## Exchange and the chlorine doublet in NaCl

An exciton made of a chlorine $3p$ hole and an $s$-like electron has two bright lines. Their splitting and their intensities respond differently when the electron–hole exchange is changed.

### Model and conventions

The crystal is cubic, and one orbital state of relative motion is kept. The hole has $l=1$ and spin $\mathbf s_h$; the electron has spin $\mathbf s_e$ and no orbital angular momentum. This gives 12 states. Two energies act among them:

- $\lambda>0$ is the spin-orbit splitting of the hole. The exciton with a $j=3/2$ hole lies lower by $\lambda$ than the one with a $j=1/2$ hole.
- $\Delta\ge 0$ is the exchange energy. It raises the spin singlet above the triplet.

Measured from the spin-orbit barycentre, the Hamiltonian is

$$H=-\frac{2\lambda}{3}\,\mathbf l\cdot\mathbf s_h+\Delta\left(\frac14-\mathbf s_e\cdot\mathbf s_h\right).$$

The bracket is the projector on the singlet. The intensity of a line means its squared dipole matrix element, without a factor of photon energy. The ground state is a singlet and the dipole operator does not act on spin, so the intensity is proportional to the weight of ${}^1P_1$ in the exciton. The bright states therefore have total angular momentum $J=1$.

### The two lines

The $J=1$ states are built from ${}^1P_1$ and ${}^3P_1$. In the singlet the mean of $\mathbf s_h$ vanishes, so the first diagonal element of $\mathbf l\cdot\mathbf s_h$ is 0. Within the triplet $\mathbf s_h$ acts as $\mathbf S/2$, and $\mathbf L\cdot\mathbf S=-1$ for $L=S=J=1$, so the second is $-1/2$. The eigenvalues of $\mathbf l\cdot\mathbf s_h$ are $1/2$ for $j=3/2$ and $-1$ for $j=1/2$. Their product, $-1/2$, is the determinant, which fixes the magnitude of the off-diagonal element at $1/\sqrt2$. With the relative phase chosen to make the coupling positive,

$$H_{J=1}=\begin{pmatrix}\Delta & \sqrt2\,\lambda/3\\ \sqrt2\,\lambda/3 & \lambda/3\end{pmatrix}.$$

The energies are $E_\pm=\lambda/6+\Delta/2\pm S/2$, with the splitting

$$S=\sqrt{\left(\Delta-\frac{\lambda}{3}\right)^2+\frac{8\lambda^2}{9}}=\sqrt{\lambda^2-\frac{2\lambda\Delta}{3}+\Delta^2}.$$

By the Hellmann–Feynman theorem the singlet weight of each line is $w_\pm=\partial E_\pm/\partial\Delta$:

$$w_\pm=\frac12\left(1\pm\frac{\Delta-\lambda/3}{S}\right).$$

The intensity ratio, lower line to upper line, is $r=w_-/w_+$. It can also be written with a mixing angle $\varphi$ of the $j=3/2$ and $j=1/2$ excitons:

$$r=\tan^2\!\left(\arctan\sqrt2-\varphi\right),\qquad \tan2\varphi=\frac{2\sqrt2\,\Delta}{3\lambda-\Delta},\qquad 0\le2\varphi<\pi.$$

At $\Delta=0$ the angle vanishes and $r=2$.

### The question

Take a model of the chlorine doublet with assumed values $\lambda=$ 120 meV and $\Delta=$ 30 meV. The exchange is now changed while $\lambda$ is held fixed. What happens to the splitting and to the intensity ratio in these four cases?

1. A hydrostatic pressure of 1 GPa is applied. The exchange is assumed to vary as $a^{-3}$ with the lattice constant $a$.
2. The exchange is raised to $2\lambda/3-\Delta$, which is 50 meV.
3. The exchange is raised to $\lambda$.
4. The exchange is removed.

### Prediction by reasoning

**Intensity.** Exchange lifts the singlet and leaves the diagonal energy of the triplet alone. The upper state should gain singlet character when $\Delta$ grows. The derivative confirms this for every $\Delta\ge0$:

$$\frac{\partial w_+}{\partial\Delta}=\frac{4\lambda^2}{9S^3}>0.$$

Thus $r$ falls in cases 1 to 3 and rises in case 4.

**Splitting.** Each line moves up at a rate equal to its own singlet weight. Hence

$$\frac{\partial S}{\partial\Delta}=w_+-w_-=\frac{\Delta-\lambda/3}{S}.$$

The brighter line moves faster. If the lower line is brighter, added exchange lets it catch up and the doublet narrows. If the upper line is brighter, added exchange widens the doublet. The change occurs at $\Delta=\lambda/3$, where the intensities are equal and the splitting has its minimum, $2\sqrt2\,\lambda/3$.

The starting point has $\Delta<\lambda/3$, so its lower line is brighter. The four predictions follow:

1. Pressure shortens $a$ and raises $\Delta$. The doublet narrows, by an amount that is, to first order, the small difference $w_--w_+$ times the rise in $\Delta$.
2. The new exchange is the mirror image of the old one about $\lambda/3$. The square in $S$ is unchanged, so the splitting returns to its initial value. The weights $w_+$ and $w_-$ trade places, so $r$ becomes $1/r$.
3. The exchange passes far beyond the minimum. Since $S>\lambda$ whenever $\Delta>2\lambda/3$, the doublet becomes wider than the bare spin-orbit splitting, and the upper line dominates.
4. The exchange moves away from the minimum on the other side. The doublet widens to $\lambda$, and $r$ rises to 2.

### Calculation

**Starting point.** The splitting is 113.6 meV. The upper line carries a fraction 0.456 of the intensity, and $r=$ 1.19.

**Case 1.** In linear elasticity a cubic crystal under pressure $P$ has the strain

$$\frac{\delta a}{a}=-\frac{P}{C_{11}+2C_{12}}.$$

The compiled NaCl values at 300 K are $C_{11}=$ 49.5 GPa and $C_{12}=$ 13.11 GPa (X. Wang et al. 2016). The lattice constant shrinks by 1.32 percent, and the assumed scaling gives

$$\Delta'=\Delta\left(1+\frac{\delta a}{a}\right)^{-3}.$$

The exchange rises by 1.22 meV. The slope at the starting point predicts a narrowing of 0.107 meV; the full formula gives 0.101 meV. The upper line's share rises by 0.534 percentage points.

**Case 3.** Setting $\Delta=\lambda$ gives

$$S=\frac{2\lambda}{\sqrt3},\qquad w_+=\frac12\left(1+\frac1{\sqrt3}\right).$$

The same formulas for $S$ and $w_\pm$ give all rows of the table.

| Case | $\Delta$ (meV) | $S$ (meV) | $w_+$ | $r=w_-/w_+$ |
|---|---:|---:|---:|---:|
| Start | 30 | 113.6 | 0.456 | 1.19 |
| 1. Pressure | 31.2 | 113.5 | 0.461 | 1.17 |
| 2. Mirror value | 50 | 113.6 | 0.544 | 0.838 |
| 3. $\Delta=\lambda$ | 120 | 138.6 | 0.789 | 0.268 |
| 4. No exchange | 0 | 120.0 | 0.333 | 2 |

The signs agree with the predictions. Cases 1 and 3 both add exchange, yet the first narrows the doublet and the second widens it, because the first ends below the mirror value of 50 meV and the second above it.

Case 2 shows what the splitting leaves undetermined. For known $\lambda$, a splitting between $2\sqrt2\,\lambda/3$ and $\lambda$ is compatible with two positive values of $\Delta$. The intensity ratio selects one: $r>1$ requires $\Delta<\lambda/3$, and $r<1$ requires $\Delta>\lambda/3$.

The splitting falls to a minimum at $\Delta=\lambda/3$ and then rises, as the plot of $S$ against $\Delta$ at fixed $\lambda=$ 120 meV shows. Any splitting between this minimum and $\lambda$ meets the curve twice, once on each side of the exchange at which the two lines are equally bright.

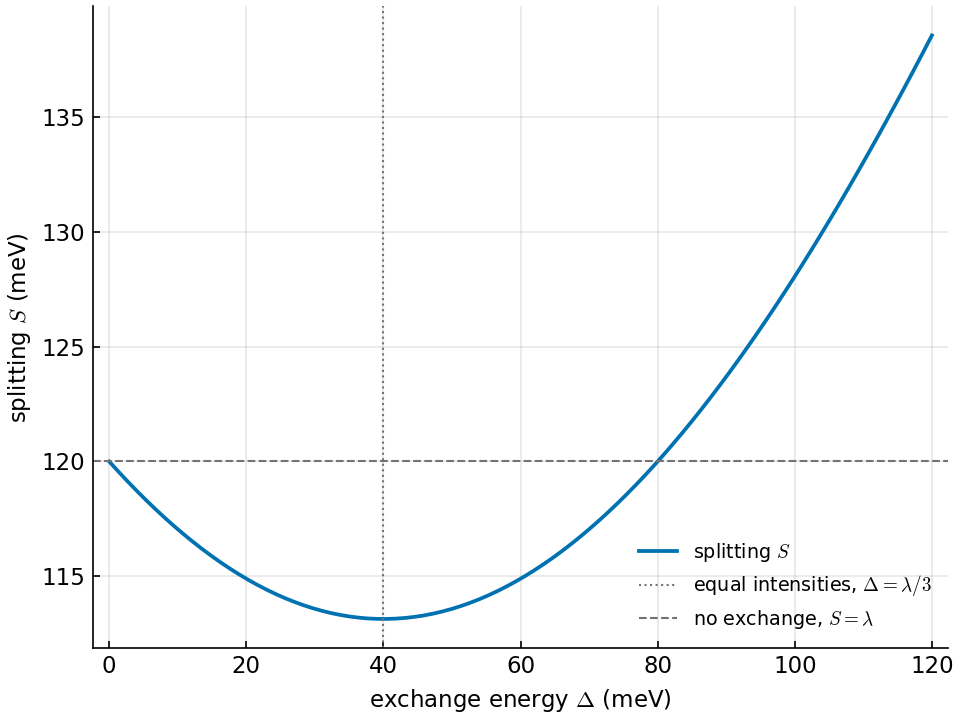

